## Premises and conventions

The loop multiplies a reference clock by an integer $N$. It consists of a phase-frequency detector, a charge pump, a passive filter, a voltage-controlled oscillator and a divider. The derivation rests on these premises.

1. The loop is locked, and all phases and voltages denote small deviations from the locked state. The reference phase is $\theta_r$, the oscillator phase is $\theta_o$, and the phase error is $\theta_e=\theta_r-\theta_o/N$, all in radians.
2. The pump is an ideal source of current $I_p$, switched on during the fraction $|\theta_e|/2\pi$ of each reference period, with the sign of $\theta_e$. Its current is replaced by the average over one period, $i=I_p\theta_e/2\pi$, treated as a continuous function of time.
3. The filter is a resistor $R$ in series with a capacitor $C_1$, and this branch is shunted by a capacitor $C_2$. The pump current enters the common node, whose voltage $v$ controls the oscillator. The oscillator input draws no current.
4. The oscillator frequency is linear in $v$, so that $d\theta_o/dt=K_v v$ with $K_v>0$ in rad s$^{-1}$ V$^{-1}$.
5. $R$, $C_1$, $C_2$ and $I_p$ are positive, and the loop contains no further delay or pole.

Laplace transforms use the variable $s$, with $s=j\omega$ for a sinusoid of angular frequency $\omega$. The capacitor ratio enters through

$$b=1+\frac{C_1}{C_2}>1 .$$

The quantity to be maximised is the phase margin at fixed $b$, as the crossover frequency is moved relative to the filter's zero.

## Impedance of the filter

The admittances of the two parallel branches add:

$$Y(s)=sC_2+\frac{1}{R+1/(sC_1)}=sC_2+\frac{sC_1}{1+sRC_1}.$$

Over a common denominator this is

$$Y(s)=\frac{s\,(C_1+C_2+sRC_1C_2)}{1+sRC_1}.$$

Taking the reciprocal and extracting the factor $C_1+C_2$ gives

$$Z(s)=\frac{v}{i}=\frac{1+s/\omega_z}{s\,(C_1+C_2)\,(1+s/\omega_p)},$$

with

$$\omega_z=\frac{1}{RC_1},\qquad \omega_p=\frac{C_1+C_2}{RC_1C_2}.$$

The ratio of these two frequencies is

$$\frac{\omega_p}{\omega_z}=\frac{C_1+C_2}{C_2}=b .$$

Thus $b$ is the ratio of the nonzero pole frequency of the filter to its zero frequency, and it exceeds one for every pair of positive capacitors.

## Loop gain and its crossover

In the transform domain the oscillator gives $\theta_o=K_v v/s$. Multiplying the transfer factors around the loop yields

$$L(s)=\frac{I_p}{2\pi}\,Z(s)\,\frac{K_v}{s}\,\frac1N
=\frac{K}{C_1+C_2}\,\frac{1+s/\omega_z}{s^2(1+s/\omega_p)},\qquad K=\frac{I_pK_v}{2\pi N}.$$

Since $\theta_o/N=L\theta_e$, the definition of the error gives $\theta_e=\theta_r/(1+L)$. The closed-loop poles therefore satisfy $1+L(s)=0$. Clearing the denominator makes this a cubic equation, so the loop is of third order.

The crossover frequency $\omega_c$ is defined by $|L(j\omega_c)|=1$. To show that it exists and is unique, write

$$|L(j\omega)|^2=\left(\frac{K}{C_1+C_2}\right)^2
\left(\frac1{\omega^4}+\frac1{\omega^2\omega_z^2}\right)
\frac{1}{1+\omega^2/\omega_p^2}.$$

Both frequency-dependent factors are positive and strictly decreasing for $\omega>0$. Their product falls continuously from infinity to zero, so $|L|$ passes through one exactly once.

The magnitude is also proportional to $K$. For a fixed filter, any chosen positive frequency can therefore be made the crossover by one and only one positive value of $K$. Hence $\omega_c/\omega_z$ may be varied freely over all positive values while $b$ stays fixed.

## Phase margin as a function of crossover

At $s=j\omega$ the factor $1/s^2=-1/\omega^2$ contributes a phase of $-\pi$. The zero contributes $+\arctan(\omega/\omega_z)$ and the pole contributes $-\arctan(\omega/\omega_p)$. The phase margin is defined as $\phi=\pi+\arg L(j\omega_c)$, so

$$\phi(u)=\arctan u-\arctan\frac ub,\qquad u=\frac{\omega_c}{\omega_z}.$$

Because $b>1$, the first arctangent is larger than the second, and both lie between $0$ and $\pi/2$. Consequently $0<\phi<\pi/2$. The tangent is strictly increasing on this interval, so maximising $\phi$ is equivalent to maximising $\tan\phi$.

The subtraction formula for the tangent gives

$$\tan\phi=\frac{u-u/b}{1+u^2/b}=\frac{(b-1)u}{b+u^2}=\frac{b-1}{u+b/u}.$$

## The maximum

The numerator $b-1$ is positive and independent of $u$. The largest value of $\tan\phi$ therefore belongs to the smallest value of the denominator. Completing a square gives

$$u+\frac bu=2\sqrt b+\left(\sqrt u-\sqrt{\frac bu}\right)^2\ge 2\sqrt b .$$

Equality requires $\sqrt u=\sqrt{b/u}$, that is, $u=\sqrt b$. This is the unique positive point at which the square vanishes, so the maximum is global and unique:

$$\boxed{\;\phi_m=\arctan\frac{b-1}{2\sqrt b}\quad\text{at}\quad
\omega_c=\omega_m=\sqrt b\,\omega_z=\frac{\sqrt b}{RC_1}\;}$$

The derivative confirms the same point:

$$\frac{d\phi}{du}=\frac{1}{1+u^2}-\frac{b}{b^2+u^2}
=\frac{(b-1)(b-u^2)}{(1+u^2)(b^2+u^2)}.$$

It is positive below $u=\sqrt b$ and negative above it. Since $\omega_p=b\omega_z$, the optimal crossover also equals $\sqrt{\omega_z\omega_p}$, the geometric mean of the zero and pole frequencies.

The phase margin rises to a single maximum and then falls again as the crossover moves up from below the zero, and a larger $b$ makes this maximum higher and shifts it to a larger $u$. The curves show $\phi(u)$ with $b$ held fixed at 4, 9 and 31, and the points mark the maxima $\phi_m$ at $u=\sqrt b$.

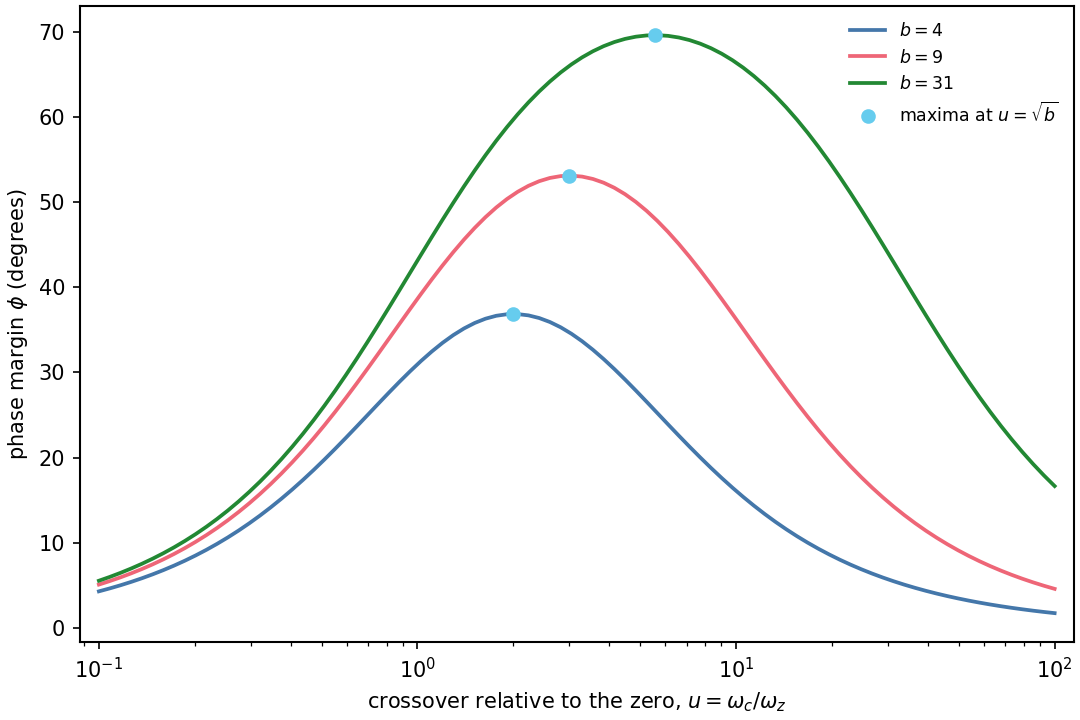

The result can be inverted to find the capacitor ratio for a required maximum margin. A right triangle with legs $b-1$ and $2\sqrt b$ has hypotenuse $b+1$, because $(b-1)^2+4b=(b+1)^2$. Therefore

$$\sin\phi_m=\frac{b-1}{b+1},\qquad
b=\frac{1+\sin\phi_m}{1-\sin\phi_m}.$$

## Loop gain that places the crossover at the maximum

The optimum is reached when $K$ makes $|L(j\omega_m)|=1$. At this frequency $\omega_m/\omega_z=\sqrt b$ and $\omega_m/\omega_p=1/\sqrt b$, so

$$\left|\frac{1+j\sqrt b}{1+j/\sqrt b}\right|
=\sqrt{\frac{1+b}{1+1/b}}=\sqrt b .$$

The crossover condition becomes

$$\frac{K\sqrt b}{(C_1+C_2)\,\omega_m^2}=1 .$$

From $C_2=C_1/(b-1)$ follows $C_1+C_2=C_1b/(b-1)$. Substituting this, and replacing one factor $\omega_m$ by $\sqrt b/(RC_1)$, gives

$$\omega_m=\frac{K\sqrt b\,(b-1)}{bC_1}\,\frac{RC_1}{\sqrt b}
=KR\,\frac{b-1}{b}.$$

For a specified crossover, pump current, oscillator gain, division ratio and $b$, the components are therefore

$$R=\frac{b\,\omega_m}{(b-1)K},\qquad
C_1=\frac{\sqrt b}{R\,\omega_m},\qquad
C_2=\frac{C_1}{b-1}.$$

## Closed-loop poles at the maximum

Let $p=s/\omega_m$. The crossover condition gives $K/(C_1+C_2)=\omega_m^2/\sqrt b$. Inserting this into $1+L=0$ and clearing the denominator gives

$$p^2\left(1+\frac p{\sqrt b}\right)+\frac{1+\sqrt b\,p}{\sqrt b}=0 .$$

Multiplication by $\sqrt b$ produces a polynomial with symmetric coefficients, which has the root $p=-1$:

$$p^3+\sqrt b\,p^2+\sqrt b\,p+1
=(p+1)\left[p^2+(\sqrt b-1)p+1\right]=0 .$$

One pole is thus at $s=-\omega_m$. The other two have natural frequency $\omega_m$ and damping ratio

$$\zeta=\frac{\sqrt b-1}{2}.$$

For $b>1$ the quadratic has positive coefficients, so all three poles lie in the left half-plane. For $b>9$ the damping ratio exceeds one, and all three poles are real and distinct.

## Effect of a gain error

Suppose the filter is designed for the maximum, but $K$ is multiplied by a factor $g>0$. The crossover moves to $\omega_c=r\omega_m$. Setting the magnitude of the loop gain to one gives

$$\frac{g}{\sqrt b\,r^2}\sqrt{\frac{1+br^2}{1+r^2/b}}=1
\quad\Longrightarrow\quad
g=r^2\sqrt{\frac{b+r^2}{1+br^2}} .$$

With $u=r\sqrt b$, the phase margin follows from

$$\tan\phi=\frac{b-1}{\sqrt b\,(r+1/r)} .$$

Replacing $r$ by $1/r$ turns $g$ into $1/g$ and leaves $\phi$ unchanged. A gain that is too high by a given factor therefore costs the same margin as a gain that is too low by that factor.

## Delay equivalent of the margin

The margin can also be expressed as a delay. Let premise 5 be relaxed by a pure delay $\tau$ in the loop, which multiplies $L(s)$ by $e^{-s\tau}$. This factor has unit magnitude on the imaginary axis, so a closed-loop pole can lie there only at $\pm j\omega_c$. At $+j\omega_c$ the condition $L e^{-j\omega_c\tau}=-1$ requires $\phi-\omega_c\tau$ to be an integer multiple of $2\pi$. Since $0<\phi<\pi/2$, the smallest positive solution is

$$\tau_0=\frac{\phi}{\omega_c}.$$

The condition at $-j\omega_c$ is the complex conjugate and gives the same delay. For a fixed crossover frequency and fixed $b$, the design of maximum phase margin therefore also has the largest $\tau_0$.

## Numerical illustration: a serial-link clock multiplier

Consider a model clock multiplier with $C_1/C_2=$ 30, $N=$ 50 and a specified crossover $\omega_m/2\pi$ of 2 MHz. The pump current is assumed to be 0.1 mA, and the oscillator gain $K_v/2\pi$ is assumed to be 1 GHz/V.

The capacitor ratio gives $b=$ 31 and $\sqrt b=$ 5.57. The maximum phase margin $\phi_m=\arctan[(b-1)/(2\sqrt b)]$ is then 69.6°. This value depends on the capacitor ratio alone. The component values depend also on the specified crossover, the division ratio and the assumed gains:

| Quantity | Formula | Value |
|---|---|---|
| Gain constant $K$ | $I_pK_v/(2\pi N)$ | 2000 A V⁻¹ s⁻¹ |
| Resistor $R$ | $b\omega_m/[(b-1)K]$ | 6.49 kΩ |
| Capacitor $C_1$ | $\sqrt b/(R\omega_m)$ | 68.2 pF |
| Capacitor $C_2$ | $C_1/(b-1)$ | 2.27 pF |
| Zero $\omega_z/2\pi$ | $\omega_m/(2\pi\sqrt b)$ | 0.359 MHz |
| Pole $\omega_p/2\pi$ | $\sqrt b\,\omega_m/2\pi$ | 11.1 MHz |
| Delay $\tau_0$ | $\phi_m/\omega_m$ | 96.7 ns |

The damping ratio of the quadratic factor is 2.28, so the three closed-loop poles are real. Their decay rates $-s$, in units of $\omega_m$, are 0.231, 1 and 4.34.

If the gain constant is multiplied by 2 with the filter unchanged, the crossover moves to 1.90 times its design value. The phase margin becomes 65.8°, a loss of 3.9° from the maximum. Dividing the gain constant by the same factor gives the same phase margin, with the crossover at 0.526 times its design value.